# Vibrational density of states from the velocity autocorrelation

## 1. Premises and conventions

Consider $N$ classical atoms that vibrate about a mechanically stable configuration. Their Cartesian coordinates are numbered $j=1,\dots,n$ with $n=3N$. The displacement is $u_j$, the velocity is $v_j=\dot u_j$, and $M_j$ is the mass of the atom to which coordinate $j$ belongs. The premises are:

1. The energy is harmonic,
$$H=\frac12\sum_j M_j v_j^2+\frac12\sum_{jk}\Phi_{jk}u_ju_k ,$$
with a real, symmetric and positive definite force-constant matrix $\Phi$.
2. Angle brackets denote an average over initial conditions drawn from the canonical distribution at temperature $T$.

Section 6 treats a periodic cell, where uniform translations cost no energy. Section 8 drops the harmonic premise.

Frequencies $\omega\ge 0$ are angular frequencies. The density of states is normalised to one on the half line:
$$g(\omega)=\frac1{3N}\sum_{s=1}^{3N}\delta(\omega-\omega_s),\qquad \int_0^\infty g(\omega)\,d\omega=1. \tag{1}$$

The normalised, mass-weighted velocity autocorrelation is
$$C(t)=\frac{1}{3Nk_BT}\sum_{i=1}^{N}M_i\langle \mathbf v_i(0)\cdot\mathbf v_i(t)\rangle
=\frac{1}{nk_BT}\sum_{j=1}^{n}M_j\langle v_j(0)v_j(t)\rangle. \tag{2}$$

The aim is to show that $C$ is the cosine transform of $g$, and to invert that transform.

## 2. Normal modes

Define mass-weighted displacements $q_j=\sqrt{M_j}\,u_j$ and the dynamical matrix
$$A_{jk}=\frac{\Phi_{jk}}{\sqrt{M_jM_k}} .$$

Newton's equation $M_j\ddot u_j=-\sum_k\Phi_{jk}u_k$, divided by $\sqrt{M_j}$, becomes $\ddot q_j=-\sum_kA_{jk}q_k$. The matrix $A$ is real and symmetric. It is also positive definite, because $\sum_{jk}x_jA_{jk}x_k=\sum_{jk}y_j\Phi_{jk}y_k$ with $y_j=x_j/\sqrt{M_j}$. It therefore has positive eigenvalues $\omega_s^2$ and real eigenvectors $e_{js}$ that satisfy
$$\sum_j e_{js}e_{js'}=\delta_{ss'},\qquad \sum_s e_{js}e_{ks}=\delta_{jk}. \tag{3}$$

The mode coordinates $Q_s=\sum_je_{js}q_j$ obey $\ddot Q_s=-\omega_s^2Q_s$. The solution with given initial values is
$$Q_s(t)=Q_s(0)\cos\omega_st+\frac{\dot Q_s(0)}{\omega_s}\sin\omega_st ,$$
and its time derivative is
$$\dot Q_s(t)=\dot Q_s(0)\cos\omega_st-\omega_sQ_s(0)\sin\omega_st. \tag{4}$$

Since $\sqrt{M_j}\,v_j=\dot q_j=\sum_se_{js}\dot Q_s$, the first relation in (3) gives
$$\sum_jM_jv_j(0)v_j(t)=\sum_{ss'}\Big(\sum_je_{js}e_{js'}\Big)\dot Q_s(0)\dot Q_{s'}(t)=\sum_s\dot Q_s(0)\dot Q_s(t). \tag{5}$$

The factor $M_j$ is what allows the orthogonality relation to be used here.

## 3. Canonical average

In mode coordinates the energy is
$$H=\frac12\sum_s\left(\dot Q_s^2+\omega_s^2Q_s^2\right).$$

The map from displacements and momenta to $(Q_s,\dot Q_s)$ is linear, so its Jacobian is constant. The canonical density in the new variables is thus proportional to
$$\prod_s\exp\!\left(-\frac{\dot Q_s^2}{2k_BT}\right)\exp\!\left(-\frac{\omega_s^2Q_s^2}{2k_BT}\right).$$

This is a product of independent Gaussians with zero mean, from which
$$\langle\dot Q_s(0)^2\rangle=k_BT,\qquad \langle\dot Q_s(0)Q_s(0)\rangle=0. \tag{6}$$

Multiply (4) by $\dot Q_s(0)$ and average. The sine term drops out, leaving $\langle\dot Q_s(0)\dot Q_s(t)\rangle=k_BT\cos\omega_st$. With (5) and (2),
$$C(t)=\frac1{3N}\sum_{s=1}^{3N}\cos\omega_st=\int_0^\infty g(\omega)\cos\omega t\,d\omega. \tag{7}$$

The second equality follows by inserting (1). At $t=0$ it reads $C(0)=1$, which is the normalisation of $g$. Temperature has cancelled: within the harmonic premise, $C(t)$ is the same at every $T>0$.

## 4. Inversion with a time window

For finite $N$, $C(t)$ is a finite sum of cosines and does not decay, so its cosine integral over all times does not converge in the ordinary sense. A Gaussian window gives it a definite meaning. For $\sigma>0$ define
$$g_\sigma(\omega)=\frac2\pi\int_0^\infty C(t)\,e^{-\sigma^2t^2/2}\cos\omega t\,dt. \tag{8}$$

Insert (7) and use
$$\cos\omega_st\cos\omega t=\tfrac12\left[\cos(\omega-\omega_s)t+\cos(\omega+\omega_s)t\right].$$

Each term is then a standard Gaussian integral,
$$\int_0^\infty e^{-\sigma^2t^2/2}\cos at\,dt=\frac1\sigma\sqrt{\frac\pi2}\,e^{-a^2/(2\sigma^2)} .$$

The prefactor becomes $\frac2\pi\cdot\frac12\cdot\frac1\sigma\sqrt{\frac\pi2}=\frac1{\sigma\sqrt{2\pi}}$. With the unit-area Gaussian $G_\sigma(x)=e^{-x^2/(2\sigma^2)}/(\sigma\sqrt{2\pi})$, the result is
$$g_\sigma(\omega)=\frac1{3N}\sum_s\left[G_\sigma(\omega-\omega_s)+G_\sigma(\omega+\omega_s)\right]. \tag{9}$$

The window thus replaces each spectral line by a Gaussian of standard deviation $\sigma$. The mirror term returns the part of the Gaussian that extends below $\omega=0$:
$$\int_0^\infty\left[G_\sigma(\omega-\omega_s)+G_\sigma(\omega+\omega_s)\right]d\omega=\int_{-\infty}^{\infty}G_\sigma(x)\,dx=1 .$$

Hence $g_\sigma$ is normalised to one for every $\sigma$.

Now take the large-system limit, and suppose that $g$ becomes a bounded continuous function on $\omega\ge0$ and that $C$ becomes absolutely integrable. Equation (9) turns into
$$g_\sigma(\omega)=\int_{-\infty}^{\infty}g(|\omega'|)\,G_\sigma(\omega-\omega')\,d\omega',$$
which tends to $g(\omega)$ as $\sigma\to0$. In (8) the integrand is bounded in magnitude by $|C(t)|$, so dominated convergence allows the same limit under the integral. Therefore
$$\boxed{\,g(\omega)=\frac2\pi\int_0^\infty C(t)\cos\omega t\,dt\,} \tag{10}$$

**Finite record.** Suppose that $C$ is known up to a time $t_m$, where the integral (8) is cut off. Equation (7) gives $|C(t)|\le1$, so the missing part of $g_\sigma$ has magnitude at most
$$\frac2\pi\int_{t_m}^\infty e^{-\sigma^2t^2/2}dt=\frac1\sigma\sqrt{\frac2\pi}\,\operatorname{erfc}\!\left(\frac{\sigma t_m}{\sqrt2}\right). \tag{11}$$

## 5. Species contributions and the role of the masses

Without summing over $j$, the expansion in modes and the independence of different modes give
$$M_j\langle v_j(0)v_j(t)\rangle=k_BT\sum_se_{js}^2\cos\omega_st. \tag{12}$$

Summing over the coordinates of one species $\alpha$ defines its partial density,
$$g_\alpha(\omega)=\frac1{3N}\sum_s\Big(\sum_{j\in\alpha}e_{js}^2\Big)\delta(\omega-\omega_s),\qquad \sum_\alpha g_\alpha=g .$$

By the second relation in (3), the integral of $g_\alpha$ is the atomic fraction $c_\alpha$ of the species. For SiO$_2$ it is $1/3$ for silicon and $2/3$ for oxygen.

If the masses are left out of the sum, (12) gives instead
$$\sum_j\langle v_j(0)v_j(t)\rangle=k_BT\sum_s\Big(\sum_j\frac{e_{js}^2}{M_j}\Big)\cos\omega_st. \tag{13}$$

The frequencies are unchanged, but modes carried by light atoms receive more weight than modes carried by heavy ones. After normalisation at $t=0$, mode $s$ has the weight
$$p_s=\frac{\sum_je_{js}^2/M_j}{\sum_j1/M_j} \tag{14}$$
in place of $1/(3N)$. The two agree for all modes when all masses are equal.

## 6. Periodic cell with zero total momentum

In a periodic cell, let $\Phi$ be positive semidefinite, with the three uniform translations as its only zero modes. For translation along $\beta$, the normalised eigenvector has components $\sqrt{M_i/M_{\rm tot}}$ on the $\beta$ coordinates of the atoms and zero elsewhere, where $M_{\rm tot}=\sum_iM_i$. Its mode velocity is
$$\dot Q_\beta=\sum_i\sqrt{\frac{M_i}{M_{\rm tot}}}\sqrt{M_i}\,v_{i\beta}=\frac{P_\beta}{\sqrt{M_{\rm tot}}},$$
with $\mathbf P$ the total momentum.

Let the canonical distribution be restricted to $\mathbf P=0$ and a fixed centre of mass. The three translations then drop out of (5). The other modes keep their distribution, because $H$ is a sum over modes. Hence
$$\sum_iM_i\langle\mathbf v_i(0)\cdot\mathbf v_i(t)\rangle=k_BT\sum_{\omega_s>0}\cos\omega_st ,$$
with $3N-3$ terms. Equations (1), (2) and (7)–(10) hold for the vibrational modes once $3N$ is replaced by $3N-3$ as the normalising count.

## 7. Ensemble average and a single trajectory

The energy $E_s=\frac12(\dot Q_s^2+\omega_s^2Q_s^2)$ of each harmonic mode is conserved. Write $Q_s(\tau)=b_s\cos(\omega_s\tau+\varphi_s)$, so that $E_s=\frac12\omega_s^2b_s^2$. Averaging over the time origin $\tau$ along one trajectory gives
$$\overline{\dot Q_s(\tau)\dot Q_s(\tau+t)}=\omega_s^2b_s^2\,\overline{\sin(\omega_s\tau+\varphi_s)\sin(\omega_s\tau+\omega_st+\varphi_s)}=E_s\cos\omega_st .$$

Since (5) holds at any time origin, the time average replaces (7) by
$$\frac1{3N}\sum_s\frac{E_s}{k_BT}\cos\omega_st. \tag{15}$$

One harmonic trajectory therefore gives the frequencies of the modes it excites, with weights set by their initial energies. Averaging over canonical initial conditions restores equal weights, because (6) and $\omega_s^2\langle Q_s^2\rangle=k_BT$ give $\langle E_s\rangle=k_BT$.

## 8. Diffusing atoms and the value at zero frequency

Now let the potential be arbitrary, with the system still classical and in canonical equilibrium. The momentum distribution remains Gaussian, so $\langle M_iv_i^2\rangle=3k_BT$ and $C(0)=1$. Equation (10) is taken as the definition of $g$. When $g$ is integrable, Fourier inversion again gives $\int_0^\infty g\,d\omega=C(0)=1$.

For an atom of species $\alpha$, let $Z_\alpha(t)=\langle\mathbf v(0)\cdot\mathbf v(t)\rangle$. Assume that in the large-system limit $Z_\alpha$ is absolutely integrable. The displacement is the time integral of the velocity, and in equilibrium the correlation depends on the magnitude of the time difference alone. Hence
$$\langle|\mathbf r(t)-\mathbf r(0)|^2\rangle=\int_0^t\!\!\int_0^tZ_\alpha(|t'-t''|)\,dt'dt''=2\int_0^t(t-\tau)Z_\alpha(\tau)\,d\tau. \tag{16}$$

The diffusion coefficient is defined by the long-time limit of the left side divided by $6t$:
$$D_\alpha=\lim_{t\to\infty}\frac13\int_0^t\left(1-\frac\tau t\right)Z_\alpha(\tau)\,d\tau=\frac13\int_0^\infty Z_\alpha(\tau)\,d\tau. \tag{17}$$

Dominated convergence justifies the last step. Definition (2) can be written as $C(t)=\sum_\alpha c_\alpha M_\alpha Z_\alpha(t)/(3k_BT)$. Setting $\omega=0$ in (10) and using (17) gives
$$g(0)=\frac{2}{\pi k_BT}\sum_\alpha c_\alpha M_\alpha D_\alpha. \tag{18}$$

For a monatomic system of mass $M$ this becomes
$$\boxed{\,g(0)=\frac{2MD}{\pi k_BT}\,} \tag{19}$$

For SiO$_2$ the sum in (18) is $\frac13M_{\rm Si}D_{\rm Si}+\frac23M_{\rm O}D_{\rm O}$. If all displacements stay bounded, the left side of (16) stays bounded, both diffusion coefficients vanish, and $g(0)=0$.

## 9. Numerical illustration: a model segment of amorphous SiO$_2$

As a model of a small piece of amorphous SiO$_2$, take an O–Si–O segment on a line. Each oxygen is also bonded to an outer neighbour that is held fixed, and the atoms move along the line. There are $n=3$ coordinates, in the order O, Si, O, so the number 3 takes the place of $3N$ in the formulas above. The potential energy is
$$U=\tfrac12\left[k_au_1^2+k_1(u_1-u_2)^2+k_2(u_2-u_3)^2+k_bu_3^2\right].$$

The four force constants are assumed, and they are unequal to represent disorder: $k_a=$ 300 N/m, $k_1=$ 400 N/m, $k_2=$ 350 N/m and $k_b=$ 450 N/m. The masses are 15.999 amu for oxygen and 28.085 amu for silicon. $U$ vanishes only when all three displacements vanish, so $\Phi$ is positive definite. The nonzero elements of the dynamical matrix are
$$A_{11}=\frac{k_a+k_1}{M_{\rm O}},\quad A_{22}=\frac{k_1+k_2}{M_{\rm Si}},\quad A_{33}=\frac{k_2+k_b}{M_{\rm O}},$$
$$A_{12}=A_{21}=-\frac{k_1}{\sqrt{M_{\rm O}M_{\rm Si}}},\qquad A_{23}=A_{32}=-\frac{k_2}{\sqrt{M_{\rm O}M_{\rm Si}}}.$$

The first and third rows of the eigenvalue equation give $e_{1s}=A_{12}e_{2s}/(\omega_s^2-A_{11})$ and $e_{3s}=A_{23}e_{2s}/(\omega_s^2-A_{33})$; neither denominator vanishes here. Normalisation then yields the silicon share of each mode,
$$e_{2s}^2=\left[1+\frac{A_{12}^2}{(\omega_s^2-A_{11})^2}+\frac{A_{23}^2}{(\omega_s^2-A_{33})^2}\right]^{-1}.$$

Diagonalisation of $A$ and the weight (14) lead to the following table.

| Mode | $\omega_s/2\pi$ (THz) | Silicon share $e_{2s}^2$ | Weight in $C(t)$ | Weight $p_s$ without masses |
|---|---|---|---|---|
| 1 | 12.1 | 0.680 | 1/3 | 0.275 |
| 2 | 26.8 | 0.0154 | 1/3 | 0.387 |
| 3 | 31.2 | 0.305 | 1/3 | 0.338 |

Leaving out the masses lowers the weight of mode 1, which has the largest silicon share, and raises that of mode 2, which has the smallest.

Equation (7) gives $C=$ −0.544 at $t=$ 20 fs. To recover the density of states, choose a window with $\sigma=$ 8 rad/ps and a record of length $t_m=$ 0.75 ps. Integrating (8) numerically over this record at $\omega=\omega_3$ gives
$g_\sigma(\omega_3)=$ 0.0167 ps, and the sum of Gaussians (9) gives 0.0167 ps. The bound (11) on the truncation error is 1.97 × 10⁻¹⁰ ps.

Multiplying the height from the time integral by $\sigma\sqrt{2\pi}$ gives 0.3341. This is the weight $1/3$ of one mode among three, plus the overlap with the other Gaussians in (9). The mass-weighted velocity autocorrelation of the model thus returns the weight of its highest mode, up to this overlap.

Multiplying the height from the time integral by $\sigma\sqrt{2\pi}$ is repeated in the figure for other values of $\sigma$, with the record length held at $t_m=$ 0.75 ps. For small $\sigma$ the window has not decayed at the end of the record, and the curve falls below $1/3$; for large $\sigma$ the overlap with the neighbouring Gaussian lifts it above. The chosen $\sigma=$ 8 rad/ps lies on the flat stretch between, where the curve stays close to the weight of one mode.

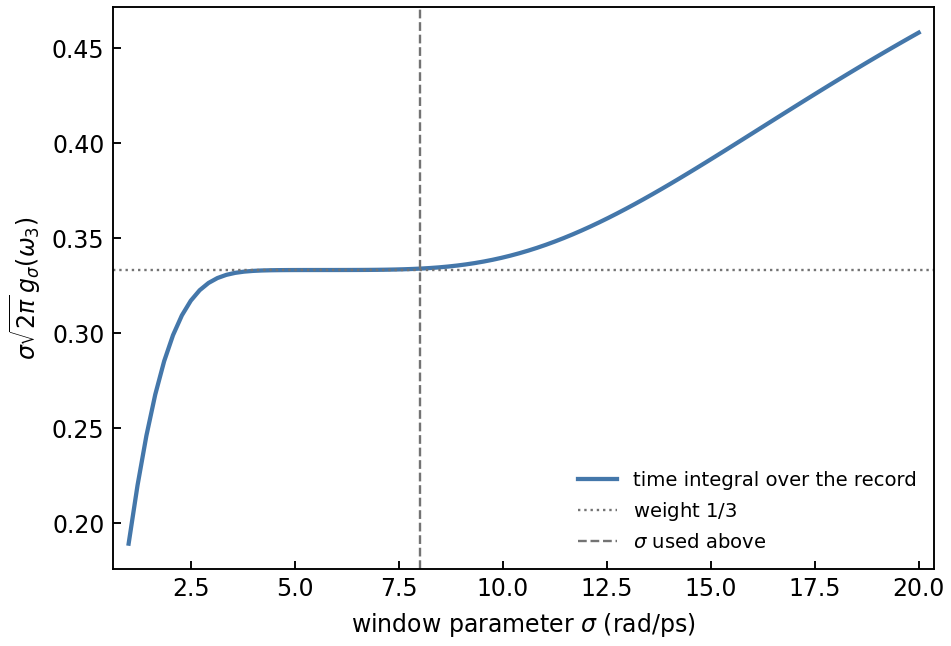

